APPARENT HEIGHT OF AN ULTRATHIN FILM: COMMENTS IN THE MARGIN

The statement under comment:

A film of index nf and thickness d lies on a thick substrate of index ns. At normal incidence in air, a phase-measuring optical profiler shows it as a step of height

  h = d · Re[(nf² − 1)/(ns² − 1)]  (1)

to first order in d/λ.

Each comment below takes up one phrase or one step of this statement. The symbols nf and ns are single names, not products.

¶ Beside "a film on a thick substrate": the model

The light is a monochromatic plane wave of vacuum wavelength λ, with k = 2π/λ. The index of air is set to 1. Film and substrate are homogeneous, isotropic and nonmagnetic, with flat, sharp interfaces. The film is transparent, so nf is real and positive.

The z axis points up, out of the substrate. The bare substrate surface and the buried surface under the film both lie at z = 0, and the film fills 0 < z < d.

Fields carry the time factor e^(−iωt). A complex index is written n + iκ with κ ≥ 0. A wave going down then varies as e^(−iknz) e^(kκz), which decays towards negative z when κ > 0, as absorption requires.

"Thick" means that no wave returns from below: the substrate carries a downward wave alone. The substrate index satisfies Re ns > 0 and ns² ≠ 1. The second condition ensures that the bare surface reflects, so that it has a phase to compare with.

The filmed and bare regions are each treated as laterally uniform. Diffraction at the film edge is outside the model.

¶ Beside "phase-measuring": what the instrument compares

Above the sample, let the field be

  E(z) = e^(−ikz) + a e^(ikz).  (2)

The complex number a is the amplitude of the upward wave, referred to the fixed plane z = 0. On the way from this plane to the detector, the waves from both regions acquire the same factor. That factor can therefore be absorbed into the reference wave, whose amplitude is called b. The detected intensity is

  |a + b|² = |a|² + |b|² + 2|a||b| cos φ, φ = arg a − arg b.

Shift the phase of b by 0, π/2, π and 3π/2, and call the four intensities I₀, I₁, I₂ and I₃. The cosine becomes cos(φ − shift), so

  I₀ − I₂ = 4|a||b| cos φ, I₁ − I₃ = 4|a||b| sin φ.

The two differences fix φ up to multiples of 2π. Since b is the same for both regions, subtracting their values of φ removes arg b. What remains is the difference of arg a.

¶ Beside "appears as a step": how phase becomes height

The height scale is defined by a real step in the bare substrate material. Let a bare surface lie at z = s, and let r₀ be the ratio of upward to downward field at that surface. From (2),

  a e^(iks)/e^(−iks) = r₀, hence a = r₀ e^(−2iks).  (3)

Raising the surface by s lowers the phase of a by 2ks. The factor 2 counts the way down and the way up.

The apparent height of a film is the height of the bare step that would give the same phase:

  h = −(1/2k) arg(a/r₀).  (4)

Here r₀ is the amplitude from the bare region at z = 0. The argument is followed continuously from zero at d = 0, which removes the ambiguity of 2π. Equation (4) uses the phase alone; |a| may differ from |r₀|.

¶ Beside the boundary conditions: one number carries them all

Let E point along x and depend on z. Faraday's law gives dE/dz = iωB, with B along y. The Ampère–Maxwell law gives dB/dz = iω(n²/c²)E in a nonmagnetic medium of index n. Together, with k = ω/c,

  d²E/dz² = −k²n²E.  (5)

The tangential electric and magnetic fields are continuous at an interface. Because the media are nonmagnetic, B is continuous too, and so is dE/dz. It follows that the ratio

  y(z) = (i/k) (dE/dz)/E  (6)

passes through every interface unchanged.

In the substrate E is proportional to e^(−ik·ns·z), so dE/dz = −ik·ns·E and y = ns. Continuity gives the starting value

  y(0) = ns.

In the air, inserting (2) into (6) gives

  y = (e^(−ikz) − a e^(ikz))/(e^(−ikz) + a e^(ikz)).

Solving for a at the top of the film, z = d, yields

  a = e^(−2ikd) (1 − y(d))/(1 + y(d)).  (7)

For d = 0 this becomes r₀ = (1 − ns)/(1 + ns), the amplitude of the bare surface.

The factor e^(−2ikd) in (7) deserves a note of its own. The fraction is the reflection amplitude at the film's top surface, while the profiler compares phases at a common plane. The exponential moves the amplitude from z = d to z = 0. Without it, the height of the top surface itself would be missing from h.

¶ Beside "thickness d": let the film grow

Differentiate (6) and use (5):

  dy/dz = (i/k)[E″/E − (E′/E)²].

Since E′/E = −iky, the square is −k²y². Therefore

  dy/dz = ik(y² − nf²) in the film.  (8)

This is a first-order equation started from y(0) = ns. Neither the equation nor its starting value contains the final thickness. The value y(z) found inside a thick film is therefore also the top-surface value of a film that ends at z. So (7), with d replaced by z, gives the amplitude a(z) of a film grown to thickness z.

Take the logarithmic derivative of that expression:

  (1/a) da/dz = −2ik − (dy/dz)[1/(1 − y) + 1/(1 + y)]
     = −2ik − 2(dy/dz)/(1 − y²).

Insert (8) and put both terms over 1 − y²:

  (1/a) da/dz = −2ik[(1 − y²) + (y² − nf²)]/(1 − y²).

The y² terms in the numerator cancel, which leaves

  (1/a) da/dz = −2ik (nf² − 1)/(y² − 1).  (9)

No approximation in the thickness has been made. The numerator nf² − 1 arises from two contributions: the change of the reflection at the top surface, and the shift of that surface towards the observer.

¶ Beside the divisions by E and by 1 + y

Equation (6) needs E ≠ 0. In the transparent film, consider P = |E|² Re y = Re[(i/k)E′E*]. Its derivative is

  dP/dz = Re[(i/k)(E″E* + |E′|²)] = Re[−ik·nf²|E|² + (i/k)|E′|²] = 0,

because both terms in the bracket are imaginary. Hence P keeps its value at z = 0, which is |E(0)|² Re ns. This is positive: E(0) = 0 would make the substrate wave vanish, and then also dE/dz at z = 0, so that (5) would give no field anywhere.

Since P > 0 throughout the film, E has no zero there and Re y > 0. Thus 1 + y does not vanish. The remaining possibility, y = 1, means a = 0: the film suppresses the reflection, and there is no phase to measure. Near z = 0 this is excluded, because y is continuous and starts from ns ≠ 1.

¶ Beside "to first order in d/λ": the limit taken

Integrate (9) from 0 to d, for a range of thickness in which a ≠ 0. The imaginary part of the left side integrates to arg(a/r₀), and (4) turns it into

  h = ∫₀ᵈ Re[(nf² − 1)/(y(z)² − 1)] dz.  (10)

Each slice of the film adds to the apparent height with a weight set by the value of y at that slice.

As d tends to zero, y(z) tends to ns over the whole interval, and the integrand tends to its value at z = 0. Therefore

  h/d → Re[(nf² − 1)/(ns² − 1)],

which is (1). The limit is taken at fixed indices.

The next term follows from the slope of the integrand. By (8), dy/dz at z = 0 is ik(ns² − nf²), so

  d/dz[(nf² − 1)/(y² − 1)] = −2ik·ns(nf² − 1)(ns² − nf²)/(ns² − 1)² at z = 0.

Integration over z supplies a factor d²/2, and Re(−iw) = Im w. The result is

  h = d Re[(nf² − 1)/(ns² − 1)]
    + kd² Im[ns(nf² − 1)(ns² − nf²)/(ns² − 1)²] + O(d³).  (11)

For a substrate with real ns the second term is zero, and the first correction to (1) is then at least of third order in d.

¶ Beside "Re": where the imaginary part goes

Write g = (nf² − 1)/(ns² − 1). To first order, (9) gives

  a/r₀ = 1 − 2ikd·g.

The real part of g turns the phase by −2kd Re g, which is the apparent height. The imaginary part changes the modulus to 1 + 2kd Im g, and so changes the brightness. It does not enter the phase at this order.

The real part belongs to the whole quotient. With ns = n + iκ,

  ns² − 1 = (n² − κ² − 1) + 2inκ,

and hence

  Re g = (nf² − 1)(n² − κ² − 1)/[(n² − κ² − 1)² + 4n²κ²].  (12)

For nf > 1 the sign of h is the sign of n² − κ² − 1. If κ² > n² − 1, the film appears as a pit although its top surface stands above the substrate.

With the opposite time factor e^(+iωt), every complex amplitude and index is replaced by its conjugate. A raised surface then increases the phase instead of lowering it, and the sign in (4) changes with it. Since g and its conjugate have the same real part, (1) is unchanged.

¶ Beside the tempting argument from optical path

Suppose that the light reflected at the buried surface were the whole signal. It crosses the film twice, with phase 2k·nf·d in place of 2kd in air. The extra phase 2k(nf − 1)d, inserted into (4), gives the height −(nf − 1)d. This differs from (1), because the other reflected waves are missing.

To see that they cannot be dropped, use Fresnel's amplitudes at normal incidence,

  r₀₁ = (1 − nf)/(1 + nf), r₁₂ = (nf − ns)/(nf + ns),

and let β = k·nf·d. The two crossings of the upper surface together contribute the transmission factor 1 − r₀₁², and each internal reflection at that surface contributes −r₀₁. The sum over round trips is

  a e^(2ikd) = r₀₁ + (1 − r₀₁²) r₁₂ e^(2iβ) Σ (−r₀₁r₁₂e^(2iβ))^m, m = 0, 1, 2, …

The series converges, since |r₀₁| < 1 for positive nf and |r₁₂| < 1 for positive Re ns. Summed, it gives

  a e^(2ikd) = (r₀₁ + r₁₂e^(2iβ))/(1 + r₀₁r₁₂e^(2iβ)).  (13)

Letting d go to zero changes the phase factors to 1 but leaves the moduli of the terms as they are. When r₀₁r₁₂ ≠ 0, cutting the series after a fixed number of terms therefore leaves an error that does not vanish with d. A thin film calls for the whole sum, which (8) and (9) contain from the start.

¶ Beside the quotient: three checks by substitution

Film of air. For nf = 1, (9) gives da/dz = 0. The film has no effect, and h = 0 at every thickness.

Film of substrate material. Let nf = ns, both real. Then (8) keeps y at ns, the integrand of (10) is 1, and h = d at every thickness. This is the real step that defined the height scale.

Several thin layers. Within layer j, (8) and (9) hold with nf replaced by the layer's index nⱼ, and y is continuous between layers. If all thicknesses dⱼ tend to zero together, y tends to ns in each layer, and

  h = Σ dⱼ Re[(nⱼ² − 1)/(ns² − 1)]  (14)

to first order. The contributions add, and the order of the layers drops out.

¶ Beside "ultrathin": one case in numbers

Take a model of an aluminium oxide film on gallium arsenide, with thickness 4 nm and wavelength 780 nm. The film index is assumed to be 1.65. The substrate index is assumed to have real part n = 3.7 and imaginary part κ = 0.1. The heights below are results of this model, not measured properties of the two materials.

The quotient has the real part

  Re g = 0.135.

Equation (1) then gives the apparent height

  h = 4 nm × 0.135 = 0.542 nm.

The corresponding phase difference has the magnitude 2kh = 0.00872 rad.

To test the first-order step, insert the same inputs into (13), form a/r₀ and use (4). This gives 0.539 nm, which agrees with the first-order height to within one percent. The argument from the buried reflection alone would have given −2.60 nm, with the wrong sign.

How far can the film grow before the first-order height fails? The plot compares (1) with the full result from (13) and (4) as d varies, at a wavelength of 780 nm and with the indices nf = 1.65, n = 3.7 and κ = 0.1 held fixed. The two curves start out together, but the full result then bends below the straight line, passes through a maximum and finally turns negative, so that a thick enough film of the same material appears as a pit.

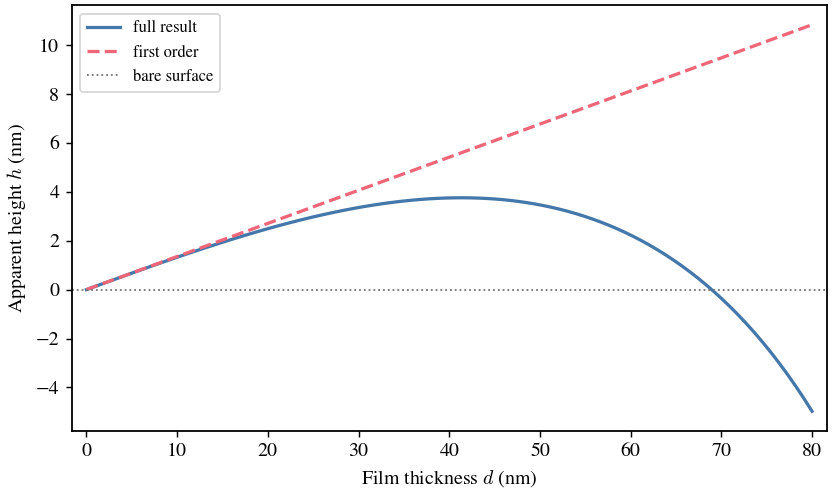

The model film thus appears as a raised step of 0.542 nm, although its top surface stands 4 nm above the substrate.